Dear colleague,

Which way, and by how much, does the low-voltage dc current of a gold atomic contact between aluminium banks move when you change the voltage, the reflection, the gap or the temperature, one at a time? Here is the prediction for a model of your contact.

I take one short, spin-degenerate channel with energy-independent transmission τ = 1 − R and normal conductance G = 2e²τ/h, where e > 0 is the elementary charge. The gold on either side is modelled as a BCS superconductor with a gap Δ induced by the aluminium. A constant voltage V > 0 drives the phase difference as φ = (2e/ħ)Vt. I assume R ≪ 1 and eV ≪ Δ and work to leading order in both. The current is taken to be carried by the two Andreev levels ±E, with

E = Δ√(1 − τ sin²(φ/2)),

a filled level of energy ε contributing (2e/ħ) dε/dφ. The levels touch the gap edges at φ = 0 and 2π. I assume that they acquire the equilibrium occupation of the banks there and do not relax in between. At temperature T = 0 each cycle thus starts with the lower level full and the upper one empty.

For R = 0 the two states have energies ∓Δ cos(φ/2) and cross at φ = π, where their separation changes at the rate w = 2ΔeV/ħ. Reflection couples them with a matrix element Δ√R and opens a splitting 2Δ√R. The Landau-Zener formula gives the probability of jumping from the lower to the upper level:

p = exp[−2π(Δ√R)²/(ħw)] = exp(−x), with x = πRΔ/(eV).   (1)

The phase scales of this passage, √R and √(eV/Δ), are small by premise, so I treat it as a sudden event at φ = π. Before it, the current is (eΔ/ħ) sin(φ/2). After it, the current is that same expression with probability p and its negative with probability 1 − p. The integral of sin(φ/2) over each half cycle is 2, so the dc current is

I = (eΔ/ħ)[2 + 2(2p − 1)]/(2π) = pI₀, with I₀ = 4eΔ/h.   (2)

Energy balance agrees: each jump delivers 2Δ to the banks and there are (2e/h)V cycles per second, so IV = 2Δp(2e/h)V. For a ballistic channel p = 1, and I₀ equals 2Δ/e divided by the normal resistance h/(2e²).

As the reference state I take assumed values Δ = 150 μeV and R = 0.01, with V = 2 μV and T = 0; all numbers below are this model's. Then I₀ = 23.2 nA and x = 2.36, so p is about a tenth. That is enough to reason out the changes.

(a) Double the voltage. A faster sweep makes the jump more likely, so the current rises. The prefactor I₀ stays put, because cycles come twice as often while each jump transfers half the charge, that charge being 2Δ/V. Since x halves, p becomes √p and the current grows by 1/√p, about threefold.

(b) Deform the contact so that R doubles. The wider splitting is harder to jump, so the current falls. Since x doubles, p becomes p², and about a tenth of the current remains.

(c) Remove the reflection. The splitting closes, every passage succeeds, and the current rises by 1/p, about tenfold, to I₀.

(d) Halve the induced gap. Two effects compete: each jump transfers half the charge, but x halves and jumps become more likely. The current is multiplied by 1/(2√p), which exceeds 1 when x > 2 ln 2. Our reference state meets this condition, so the smaller gap gives the larger current, by a factor of about 3/2.

(e) Warm the banks to T = 0.5 K with Δ held fixed. The levels now start with the Fermi occupations at −Δ and +Δ. They carry opposite currents, so (2) is multiplied by the difference of these occupations, tanh(Δ/(2kT)), where k is Boltzmann's constant. The current falls while p is unchanged.

Calculating each case from (1) and (2), with the thermal factor in (e), gives:

Reference: p = 0.0948, I = 2.20 nA.
(a) V doubled: p = 0.308, I = 7.16 nA, or 3.25 times the reference.
(b) R doubled: p = 0.00898, I = 0.209 nA, or 0.0948 times the reference.
(c) R = 0: p = 1, I = 23.2 nA, or 10.6 times the reference.
(d) Δ halved: p = 0.308, I = 3.58 nA, or 1.62 times the reference.
(e) Banks warmed: p = 0.0948, I = 2.07 nA, or 0.940 times the reference.

In case (b) the normal conductance drops by 1.01 percent, while the current drops by 90.5 percent.

For small changes at T = 0, differentiating (2) gives

d ln I = x d ln V − x d ln R + (1 − x) d ln Δ.

The response to the gap therefore changes sign at x = 1. At our V and R the current peaks at Δ = eV/(πR) = 63.7 μeV, where it is 3.63 nA.

The plot compares the current at V = 2 μV and R = 0.01 with that for doubled voltage and for doubled reflection, each as a function of the gap at T = 0. Doubling V raises the current at every gap and moves the peak to 127 μeV, while doubling R lowers it and moves the peak to 31.8 μeV. The reference gap of 150 μeV lies on the falling side of the reference curve, so a modest reduction of the gap increases the current.

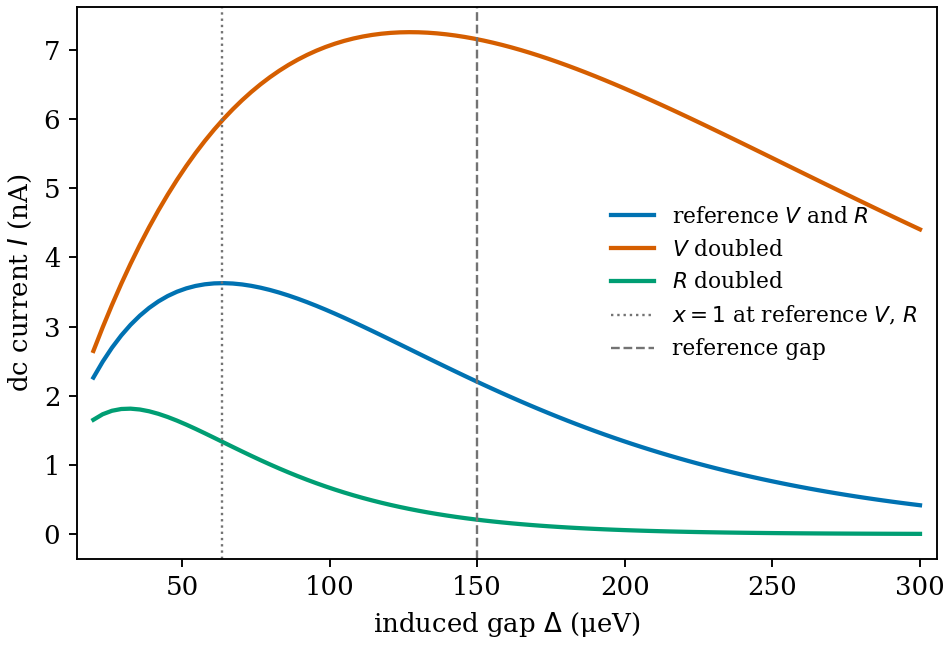

Finally, within the premises and at T = 0, your plot of ln I against 1/V should be a straight line of slope −πRΔ/e, here −4.71 μV, which extrapolates at 1/V = 0 to the current I₀. The intercept gives you Δ, and the slope then gives you R.

Best regards